SHOULDER LOSS OF AN IDEALLY ETCHED SPACER
Margin comments, with an inverse problem

The line under comment:

h(x) = H − t(1 + f) + √(t² − x²) for 0 < x < t, with the outer shoulder at s = H − t(1 + f).

Here H is the height of a vertical mandrel above a flat floor, t the thickness of the conformal film, x the distance from the mandrel wall, and h the spacer height above the floor after the etch. The overetch f is the extra etch time divided by the time that clears a flat film of thickness t.

[1] Beside "conformal": where the square root comes from

Conformal means that the free surface of the film lies at distance t from the nearest point of the solid beneath. Take a point above the level H and at 0 < x < t. Its nearest solid point is the top corner of the mandrel, at x = 0 and height H. The surface there obeys x² + (y − H)² = t², and its upper branch is y = H + √(t² − x²). Below the level H the wall is at distance x < t, so the column is filled down to the floor. Neighbouring walls are taken to stand more than 2t apart, so that facing films don't merge.

[2] Beside "etched straight down": why a curved surface keeps its shape

Let a vertical beam remove film at the rate r on a flat surface, with a yield per arriving particle that doesn't depend on angle. A surface tilted by θ receives the flux per unit area reduced by cos θ, so it recedes along its normal at r cos θ. The height above a fixed x then falls at r cos θ / cos θ = r. Each column loses the same height, and the arc moves down rigidly. The outer wall at x = t is vertical, receives no flux and stays in place.

A flat film clears after the time t/r. The full etch lasts t(1 + f)/r and lowers each column by t(1 + f), which gives h(x). The mandrel and the floor are taken as unetched, and t(1 + f) < H, so that some spacer is left at every x.

[3] Beside "shoulder": two losses, not one

At the mandrel, x → 0, the spacer top stands at H − ft. At the outer edge, x → t, it stands at s = H − t(1 + f). The losses are ft and t(1 + f), and their difference is t for every f. A longer etch lowers the spacer without flattening it. Even at f = 0 the shoulder lies t below the mandrel top.

The arc has radius t, and its centre lies on the mandrel wall at the height s. Hence

(h − s)² + x² = t².

This form makes the profile easy to invert.

[4] Problem

An Al₂O₃ film on spin-on carbon mandrels has been etched under the premises of [1] and [2]. The following cross-section readings were made for this exercise and rounded to one decimal:

mandrel height H = 35.0 nm
at x₁ = 2.0 nm, height h₁ = 32.3 nm
at x₂ = 7.0 nm, height h₂ = 28.5 nm
at x₃ = 5.0 nm, height h₃ = 30.8 nm

Each height and each position carries an independent standard uncertainty σ = 0.1 nm, rounding included. The lines of the wall and the floor, from which they are measured, are taken as exact. Find t, s and f with their standard uncertainties from H and the first two points, and use the third point as a check.

[5] Solution: two points fix the arc

Write u = h₁ − s, v = h₂ − s and D = h₁ − h₂ = u − v. Subtracting the circle equations of the two points gives

u² − v² = x₂² − x₁², so u + v = (x₂² − x₁²)/D.

With the difference u − v = D this yields

u = ½[(x₂² − x₁²)/D + D], v = u − D,
t = √(x₁² + u²), s = h₁ − u, f = (H − s)/t − 1.

The mandrel height enters f but neither t nor s. The points lie on the upper branch if v > 0, that is, if 0 < D < √(x₂² − x₁²). Here D = 3.80 nm and the bound is 6.71 nm, so the condition holds.

The numbers are u = 7.82 nm and v = 4.02 nm. They give t = 8.07 nm, s = 24.5 nm and f = 30.3 percent. The shoulder loss is H − s = 10.5 nm, of which ft = 2.45 nm is also lost at the mandrel.

[6] How the errors carry through

Differentiate the circle equation at each point:

u(dh₁ − ds) + x₁dx₁ = t dt,
v(dh₂ − ds) + x₂dx₂ = t dt.

Subtracting the second from the first eliminates dt:

D ds = u dh₁ − v dh₂ + x₁dx₁ − x₂dx₂.

Multiplying the first by v and the second by u, then subtracting the first from the second, eliminates ds:

D t dt = −uv(dh₁ − dh₂) − v x₁dx₁ + u x₂dx₂.

Square and average with independent errors of equal σ. Since u² + x₁² = v² + x₂² = t², the sums collapse to first-order results:

σ_s = √2 σt/D,
σ_t = σ√(u² + v²)/D,
cov(s, t) = −σ²t(u + v)/D².

Both uncertainties contain 1/D. For a given arc they grow without bound as x₂ approaches x₁, because D then tends to zero while u and v tend to the same positive value.

Both uncertainties fall as the second point moves outward along the arc, and σ_s stays above σ_t. The curves show the first-order results against x₂ for the fitted arc of radius t = 8.07 nm, with x₁ = 2.0 nm and σ = 0.1 nm held fixed. The vertical line marks the position used in the problem.

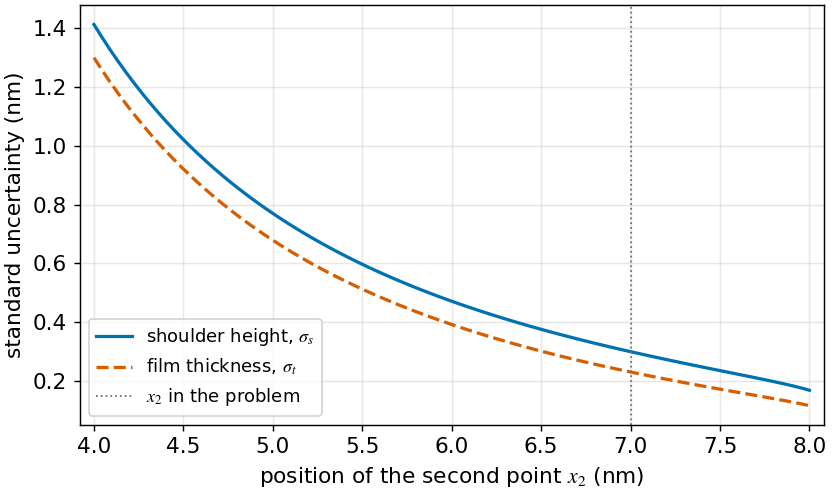

The covariance is negative: an error that makes the arc too large also places its centre too low. This matters for the overetch. From (1 + f)t = H − s,

t df = dH − ds − (1 + f)dt,

and therefore

t²σ_f² = σ² + σ_s² + (1 + f)²σ_t² + 2(1 + f)cov(s, t).

The results are σ_t = 0.23 nm, σ_s = 0.30 nm and σ_f = 1.7 percentage points. Dropping the covariance would give 5.4 percentage points for σ_f, which is too large: the errors of s and t partly cancel in f.

[7] Check and answer

The fitted arc predicts s + √(t² − x₃²) = 30.82 nm at x₃. This differs from the reading h₃ by less than σ, so the third point agrees with the arc.

t = 8.07 ± 0.23 nm
s = 24.48 ± 0.30 nm
f = 30.3 ± 1.7 percent

The readings were computed from a film of 8 nm on a mandrel of 35 nm with 30 percent overetch, then rounded. Those inputs put the shoulder at 24.6 nm. The inferred t, s and f each lie within one standard uncertainty of the values behind the data.